Dear colleague,

When an electron ionises an atom just above threshold, two slow electrons have to leave the same ion. The energy dependence of the cross section follows from how hard it is for both to get away. For a residual ion of charge $Z$ (an integer, $Z\ge 1$) I derive
\begin{equation}
\sigma\propto (\varepsilon-U)^{n},\qquad
n=\frac14\left[\sqrt{\frac{100Z-9}{4Z-1}}-1\right],
\end{equation}
where $\varepsilon$ is the energy of the incident electron and $U$ the ionisation energy. At the end I apply the law to two readings on sodium vapour.

\paragraph{Premises and conventions.}
I write $E=\varepsilon-U>0$ and use atomic units, in which the electron mass, the elementary charge and $4\pi\epsilon_0$ equal 1. Dots are time derivatives. The derivation rests on five premises.
\begin{enumerate}
\item The ion is infinitely heavy, sits at the origin and is left in its ground state. The two outgoing electrons then share the energy $E$.
\item Outside a fixed radius $r_0$, independent of $E$, the electrons move by nonrelativistic classical mechanics, and all forces are those between point charges.
\item The pair has total orbital angular momentum zero, and $\sigma$ is the cross section for such pairs.
\item As $E\to0$, the cross section for sending a pair out through $r_0$ tends to a constant $\sigma_0>0$. The deviations of these pairs from symmetric escape, defined below, have a bounded density on a bounded region. This density tends to a continuous limit that is positive at zero deviation. Pairs that will both escape pass $r_0$ close enough to symmetric escape for equations linear in the deviations to hold there.
\item Pairs that become too asymmetric do not both escape. I give this premise its precise form when the necessary variable is available.
\end{enumerate}

\paragraph{The Lagrangian.}
Let $\mathbf r_1,\mathbf r_2$ be the positions of the electrons and $\mathbf v_1,\mathbf v_2$ their velocities. Zero angular momentum means $\mathbf r_1\times\mathbf v_1+\mathbf r_2\times\mathbf v_2=0$. The scalar product with $\mathbf r_2$ gives $\mathbf r_2\cdot(\mathbf r_1\times\mathbf v_1)=0$, so $\mathbf v_1$ lies in the plane of the two position vectors. The same holds for $\mathbf v_2$, and the motion stays in one plane.

With polar angles $\theta_1,\theta_2$ in that plane and $\theta=\theta_1-\theta_2$, the condition reads $r_1^2\dot\theta_1+r_2^2\dot\theta_2=0$. Hence
\begin{equation}
\dot\theta_1=\frac{r_2^2\,\dot\theta}{r_1^2+r_2^2},\qquad
\dot\theta_2=-\frac{r_1^2\,\dot\theta}{r_1^2+r_2^2}.
\end{equation}
The overall rotation angle is cyclic and its momentum is zero, so these expressions may be inserted in the Lagrangian (the Routhian then equals the Lagrangian):
\begin{equation}
\mathcal L=\frac{\dot r_1^2+\dot r_2^2}{2}
+\frac{r_1^2r_2^2\,\dot\theta^2}{2(r_1^2+r_2^2)}
+\frac{Z}{r_1}+\frac{Z}{r_2}-\frac1{r_{12}} .
\end{equation}

Symmetric escape means equal radii and opposite directions. I measure deviations from it by $s$ and $\gamma$:
\begin{equation}
r_1=r+s,\qquad r_2=r-s,\qquad \theta=\pi-\gamma .
\end{equation}
The distance between the electrons obeys
\begin{equation}
r_{12}^2=4r^2\cos^2\frac{\gamma}{2}+4s^2\sin^2\frac{\gamma}{2}.
\end{equation}
The last term is of fourth order in the deviations. To second order, therefore,
\begin{equation}
\frac1{r_{12}}=\frac1{2r}\left(1+\frac{\gamma^2}{8}\right),\qquad
\frac Z{r_1}+\frac Z{r_2}=\frac{2Z}{r}\left(1+\frac{s^2}{r^2}\right),
\end{equation}
and the Lagrangian becomes
\begin{equation}
\mathcal L=\dot r^2+\dot s^2+\frac{r^2\dot\gamma^2}{4}
+\frac{4Z-1}{2r}+\frac{2Zs^2}{r^3}-\frac{\gamma^2}{16r}.
\end{equation}
The signs of the last two terms matter. The potential energy has a maximum in $s$ at equal radii, because an electron that lags is held back more strongly by the ion. It has a minimum in $\gamma$, because the electrons repel each other towards opposite sides.

\paragraph{Equations of motion.}
Put $k=(4Z-1)/2$. At zero deviation, energy conservation gives
\begin{equation}
\dot r^2=E+\frac{k}{r},\qquad \ddot r=-\frac{k}{2r^2}.
\end{equation}
To first order in the deviations, the Lagrange equations are
\begin{equation}
\ddot s=\frac{2Z}{r^3}\,s,\qquad
\frac{d}{dt}\left(\frac{r^2\dot\gamma}{2}\right)=-\frac{\gamma}{8r}.
\end{equation}
The two deviations do not couple at this order.

\paragraph{The radial asymmetry.}
Take $r$ instead of $t$ as the independent variable. Then $\ddot s=\dot r^2\,s_{rr}+\ddot r\,s_r$, where subscripts denote derivatives, and
\begin{equation}
\left(E+\frac kr\right)s_{rr}-\frac{k}{2r^2}\,s_r=\frac{2Z}{r^3}\,s .
\end{equation}
With $x=Er/k$, multiplication by $k^2x^2/E^3$ removes the energy:
\begin{equation}
x(1+x)\,s_{xx}-\frac12\,s_x=\frac{\lambda}{x}\,s,\qquad
\lambda=\frac{2Z}{k}=\frac{4Z}{4Z-1}.
\end{equation}
For $x\to0$ I insert $s=x^p$ and collect the leading terms, those in $x^{p-1}$:
\begin{equation}
p\left(p-\frac32\right)=\lambda .
\end{equation}
The roots are
\begin{equation}
p_\pm=\frac34\pm\sqrt{\frac9{16}+\frac{4Z}{4Z-1}}
=\frac34\pm\frac14\sqrt{\frac{100Z-9}{4Z-1}} .
\end{equation}

What decides the fate of a pair is the relative asymmetry $s/r$. Its two powers of $r$ are $p_+-1$ and $p_--1$. The first is
\begin{equation}
n=p_+-1=\frac14\left[\sqrt{\frac{100Z-9}{4Z-1}}-1\right]>0 .
\end{equation}
Since $p_++p_-=3/2$, the second is $-(n+\frac12)$. Thus for $Er\ll k$
\begin{equation}
\frac sr=a\,r^{\,n}+b\,r^{-n-1/2}.
\end{equation}
The amplitude $a$ belongs to a growing asymmetry, and $b$ to a decaying one.

\paragraph{Where the growth stops.}
At positive energy the growth ends once $Er$ is no longer small. To see this, write the growing solution as $s=x^pf(x)$ with $p=p_+$ and $f(0)=1$. The equation for $s$ turns into
\begin{equation}
x(1+x)f''+\left[2p(1+x)-\tfrac12\right]f'+p(p-1)f=0 ,
\end{equation}
which is Gauss's hypergeometric equation in the variable $-x$. Its regular solution gives
\begin{equation}
\frac sr=a\,r^{\,n}\;{}_2F_1\!\left(p,\,p-1;\,2p-\tfrac12;\,-\frac{Er}{k}\right).
\end{equation}
At large $x$ the leading term of the hypergeometric function is $G\,x^{-(p-1)}=G\,x^{-n}$, with
\begin{equation}
G=\frac{\Gamma(2p-\frac12)}{\Gamma(p)\,\Gamma(p+\frac12)} .
\end{equation}
The powers of $r$ cancel, and the asymmetry settles at
\begin{equation}
\delta=\lim_{r\to\infty}\frac sr=G\,k^{n}\,\frac{a}{E^{\,n}} .
\end{equation}
For $Z=1$ the factor $G$ is 2.87.

The growing solution follows the power law $x^n$ at small $x$, then bends away from it and levels off towards $G$. Plotted against $x=Er/k$ is the relative asymmetry $s/r$ of this solution, in units of $ak^n/E^n$, for $Z=1$.

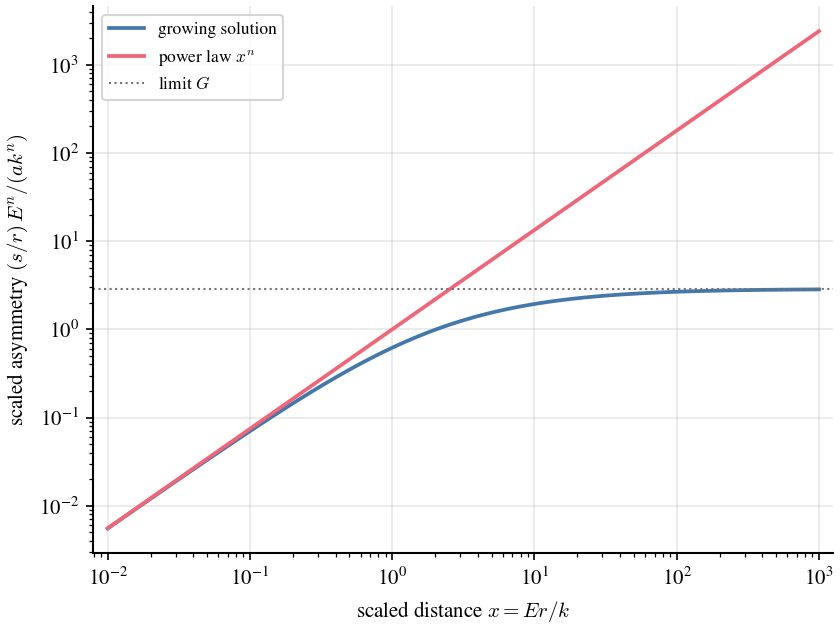

The meaning of $\delta$ is direct. Far out, $\dot r\to\sqrt E$ and $\dot s\to\delta\sqrt E$, so electron 1 carries the energy $\frac12E(1+\delta)^2$. To first order its share of $E$ is $\frac12+\delta$. If you accept pairs whose shares differ from one half by less than a small fixed $\eta$, the amplitude must satisfy
\begin{equation}
|a|<\frac{\eta\,E^{\,n}}{G\,k^{n}} .
\end{equation}
This window closes as $E^n$. It remains to show that the same power governs all pairs that escape, including those with unequal energies, and that the bending angle adds no further power.

\paragraph{The bending angle.}
For $Er\ll k$ we have $\dot r=\sqrt{k/r}$. Inserting $\gamma=r^m$ in its equation gives
\begin{equation}
m\left(m+\frac12\right)=-\frac1{4k}=-\frac1{2(4Z-1)},
\end{equation}
and hence
\begin{equation}
m_\pm=-\frac14\pm\frac14\sqrt{\frac{4Z-9}{4Z-1}} .
\end{equation}
For $Z=1$ and $Z=2$ the root is imaginary and both exponents have real part $-\frac14$. For $Z\ge3$ both are real. Their sum is negative and their product positive, so both are negative. In every case the bending dies away as the electrons move out.

\paragraph{All escaping pairs.}
The potential energy is homogeneous of degree $-1$ in the coordinates. The substitution
\begin{equation}
r_i=\frac{\rho_i}{E},\qquad t=\frac{\tau}{E^{3/2}}
\end{equation}
therefore turns the full nonlinear motion at energy $E$ into motion at energy 1. With $\rho=Er$, the asymmetry near the ion reads
\begin{equation}
\frac sr=c\,\rho^{\,n}+d\,\rho^{-n-1/2},\qquad
c=\frac{a}{E^{\,n}},\qquad d=b\,E^{\,n+1/2}.
\end{equation}
Likewise, a bending amplitude $g$ belonging to the exponent $m$ becomes $gE^{-m}$. Since $\mathrm{Re}\,m<0$, this tends to zero with $E$, and so does $d$. The amplitude $c$ is the one that remains.

This statement carries over to the nonlinear problem. Use $s/r$, $\sqrt r\,\dot s$, $\gamma$, $r^{3/2}\dot\gamma$ and $\rho$ as variables, and $\ln r$ as the independent variable. By the scaling just used, their equations do not contain $\ln r$ explicitly. Zero deviation at $\rho=0$ is a stationary point. Its linear rates are $n$, $-(n+\frac12)$, $m_+$, $m_-$ and, for $\rho$ itself, 1. None has zero real part. The unstable-manifold theorem then says that orbits leaving the neighbourhood of this point approach a two-dimensional surface belonging to the rates $n$ and 1. The exchange symmetry $s\to-s$ keeps $s=0$ on that surface, so each orbit on it with $\rho>0$ is labelled by the limit $c$ of $(s/r)/\rho^n$ at $\rho\to0$.

Now the fifth premise can be stated. Let $D$ be the set of those $c$ for which both electrons escape at energy 1. I assume that $D$ is bounded, that for small $E$ all escaping pairs have $c$ within a common bound, and that the outcome is insensitive to small displacements of the orbit except for a set of $c$ of zero length. The set $D$ contains an interval around $c=0$, because there $\delta=Gk^nc$ is small and both electrons keep positive energy. Its length $w$ is thus finite and positive. It depends on $Z$ but not on $E$.

\paragraph{The threshold law.}
Let $f_E(a,b,g)$ be the density of the deviations at $r_0$, where $g$ stands for the two real bending amplitudes, and let $f$ be its limit for $E\to0$. The probability that a pair escapes is the integral of $f_E$ over the escaping region. Changing variables from $a$ to $c=a/E^n$ gives
\begin{equation}
P(E)=E^{\,n}\int f_E(E^{\,n}c,\,b,\,g)\,\chi_E(c,b,g)\;dc\,db\,dg ,
\end{equation}
where $\chi_E$ is 1 for pairs that both escape and 0 otherwise. As $E\to0$, $\chi_E$ tends to 1 for $c$ in $D$ and to 0 outside, apart from a set of zero length. The integrand is bounded and the region of integration is bounded, so the limit may be taken under the integral:
\begin{equation}
\frac{P(E)}{E^{\,n}}\;\longrightarrow\; w\int f(0,b,g)\,db\,dg .
\end{equation}
The right-hand side is a positive constant. Multiplication by the cross section for sending out a pair gives
\begin{equation}
\sigma(\varepsilon)\simeq\sigma_0\,w\left[\int f(0,b,g)\,db\,dg\right](\varepsilon-U)^{n},
\qquad \varepsilon\to U^+ ,
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1. This is the threshold law. The exponent comes from the one unstable deviation. The distribution inside $r_0$ affects the prefactor, not the exponent.

\paragraph{Two readings on sodium vapour.}
Suppose you send a monoenergetic electron beam through thin sodium vapour and count singly charged ions. The residual ion has $Z=1$, and the law gives
\begin{equation}
n=1.127.
\end{equation}
Keep the beam current and the vapour density fixed, with the vapour so thin that the count rate $S$ is proportional to $\sigma$. Take readings at $E_1=0.05$~eV and $E_2=0.20$~eV above the ionisation threshold. I apply the premises to sodium and use the leading term of the law at both energies. Then
\begin{equation}
\frac{S_2}{S_1}=\left(\frac{E_2}{E_1}\right)^{n}=4.77,
\end{equation}
whereas a cross section linear in $E$ would give 4.

The difference shifts a threshold found by drawing a straight line through the two readings. That line reaches zero at
\begin{equation}
E_{\rm line}=E_1\,\frac{S_2/S_1-E_2/E_1}{S_2/S_1-1},
\end{equation}
which is 10.2~meV above the true threshold. To recover $U$ from these readings, plot $S^{1/n}$ against the beam energy instead. By the law this is a straight line, and it meets the axis at $\varepsilon=U$.